Question: When does Pauli-blockade readout stop separating singlet from triplet and start reporting parity?

My silicon MOS double dot has a g-factor difference worth 10 MHz between the two Zeeman splittings. At the readout point the (1,1) singlet lies below T₀ and tunnels to (0,2). How long must I wait for each kind of readout, and how does that scale with exchange, tunnelling rate and Zeeman difference?

Answer:

The T₀-like state escapes at Γ₀ = Gw, with w = ½[1 − J/√(J² + D²)]. Waiting much less than 1/Γ₀, but longer than the singlet needs, gives singlet-triplet readout. Waiting much longer than 1/Γ₀, but less than the polarised-triplet lifetime T_p, gives parity readout.

CONVENTIONS AND PREMISES

J ≥ 0 is the S–T₀ splitting and D > 0 the Zeeman difference, both divided by ħ. Quoted frequencies are J/2π and D/2π. G is the probability decay rate of (1,1)S into (0,2). There is no return, T₀ has no other decay path, and the charge sensor makes no errors. J, D, G and T_p are varied independently.

WHERE THE RATE COMES FROM

The Zeeman difference couples S and T₀ with matrix element D/2. In the basis (S, T₀), the undecayed part evolves under

H/ħ = [ −J − iG/2, D/2 ; D/2, 0 ].

For G = 0 the splitting is Ω = √(J² + D²), and the upper, T₀-like state has singlet weight w. For G ≪ Ω, first-order perturbation theory gives Γ₀ = Gw and, for the singlet-like state, Γ_S = G(1 − w).

For any G, the T₀-like eigenstate decays at

Γ₀ = G/2 − Im √[(J + iG/2)² + D²].

Dimensional analysis agrees: Γ₀/G depends on J/D and G/D, and the second ratio drops out when G ≪ Ω. The wait t and the lifetime add the numbers Gt and N = GT_p.

LIMITS OF THE RATE

• J ≪ D, with G ≪ D: Γ₀ ≈ (G/2)[1 − J/D + J³/(2D³)]. Both antiparallel states escape at nearly G/2, so the singlet-triplet window closes.
• D ≪ J, with G ≪ J: Γ₀ ≈ (GD²/4J²)[1 − 3D²/(4J²)]. The leading terms of these two regimes meet at J = D/√2.
• Small G: the first correction to Gw is −G³D²J/(16Ω⁵).
• G ≫ J, D: Γ₀ ≈ (D²/G)[1 + (D² − 4J²)/G²]. Faster tunnelling now slows the escape.

For D ≪ J the last two regimes join in Γ₀ ≈ GD²/(4J² + G²). This peaks at G = 2J, where 1/Γ₀ = 4J/D².

WHERE THE READOUT CHANGES CHARACTER

From here on G ≪ Ω. Inverting the weight gives J = D(1 − 2w)/[2√(w(1 − w))] for w ≤ ½.

1. At fixed wait t, set Γ₀t = 1, so w = 1/(Gt). For Gt ≫ 1 the boundary is J ≈ (D/2)√(Gt)[1 − 3/(2Gt)]. Well below it T₀ joins the singlet; well above it T₀ stays blocked.

2. Parity readout needs Γ₀T_p > 1. Putting t = T_p in item 1 gives the ceiling on J.

3. To compare the two modes, let the polarised triplets escape exponentially at 1/T_p. Two states with escape rates a > b, r = a/b, differ most in escape probability at t = ln r/(a − b). The difference is then

C = (1 − 1/r) r^(−1/(r−1)).

It tends to (r − 1)/e as r → 1 and to 1 − (1 + ln r)/r for large r. At fixed b and t, raising a raises the difference, so C grows with r.

The closest pair has r = (1 − w)/w for singlet-triplet readout and r = Nw for parity. They are equal when Nw² + w = 1, so w = [√(1 + 4N) − 1]/(2N). For N ≫ 1,

J_eq ≈ (D/2)N^(1/4)[1 − 5/(4√N)].

Parity has the higher contrast below J_eq, down to J = 0 if N > 2; singlet-triplet has it above.

NUMBERS FOR YOUR DOT

I take D/2π = 10 MHz from you and assume G = 10⁶ s⁻¹ and T_p = 10 ms. The J values below are also assumed, so the results are the model's.

J/2π = 1 MHz: 1/Γ₀ = 2.22 µs; C = 0.0733 (singlet-triplet), 0.998 (parity)
J/2π = 10 MHz: 1/Γ₀ = 6.83 µs; C = 0.575, 0.994
J/2π = 50 MHz: 1/Γ₀ = 103 µs; C = 0.946, 0.944
J/2π = 200 MHz: 1/Γ₀ = 1600 µs; C = 0.995, 0.592

Equal contrast falls at J/2π = 49.4 MHz, and the parity ceiling at 500 MHz. At 50 MHz the best waits are 4.72 µs for singlet-triplet and 476 µs for parity. There the small-G correction lowers Γ₀ by a fraction 2.4 × 10⁻⁶.

So at that J you can choose the readout by the wait alone. If you double D at fixed G and T_p, both J boundaries double.

The plot below shows the escape times 1/Γ_S and 1/Γ₀ against J/2π, with the lifetime T_p as a horizontal line, for D/2π = 10 MHz, G = 10⁶ s⁻¹ and T_p = 10 ms. Singlet-triplet readout needs a wait between the two curves, and parity readout one between the 1/Γ₀ curve and the line. As J rises the first window opens and the second narrows, until it closes at J/2π = 500 MHz.

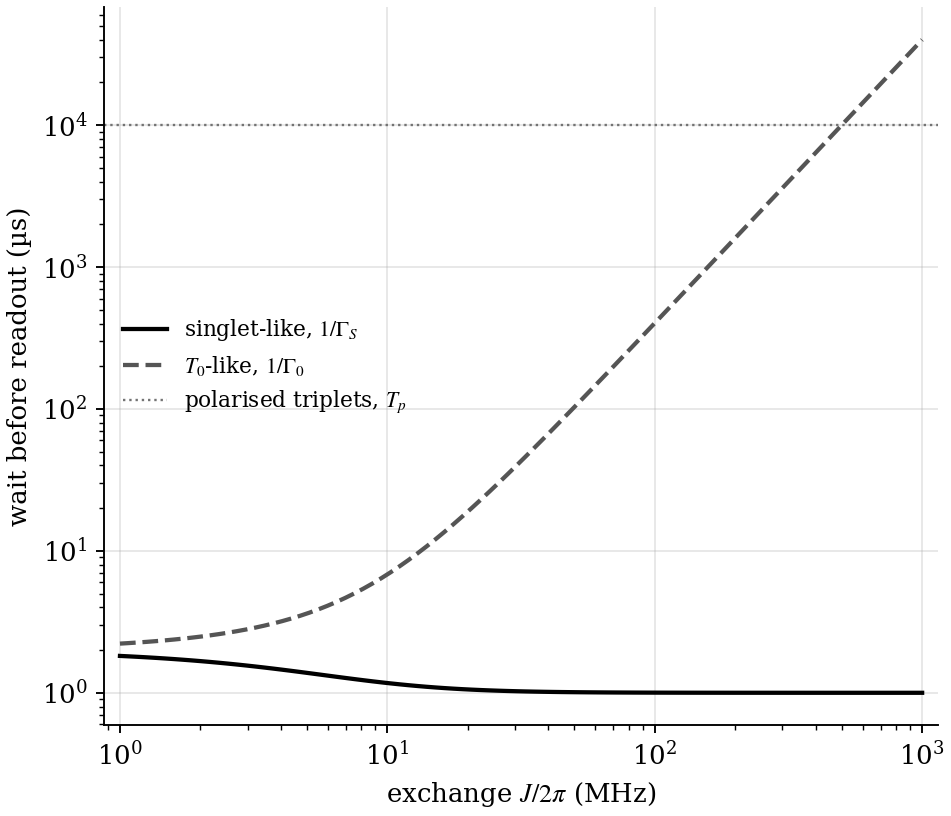

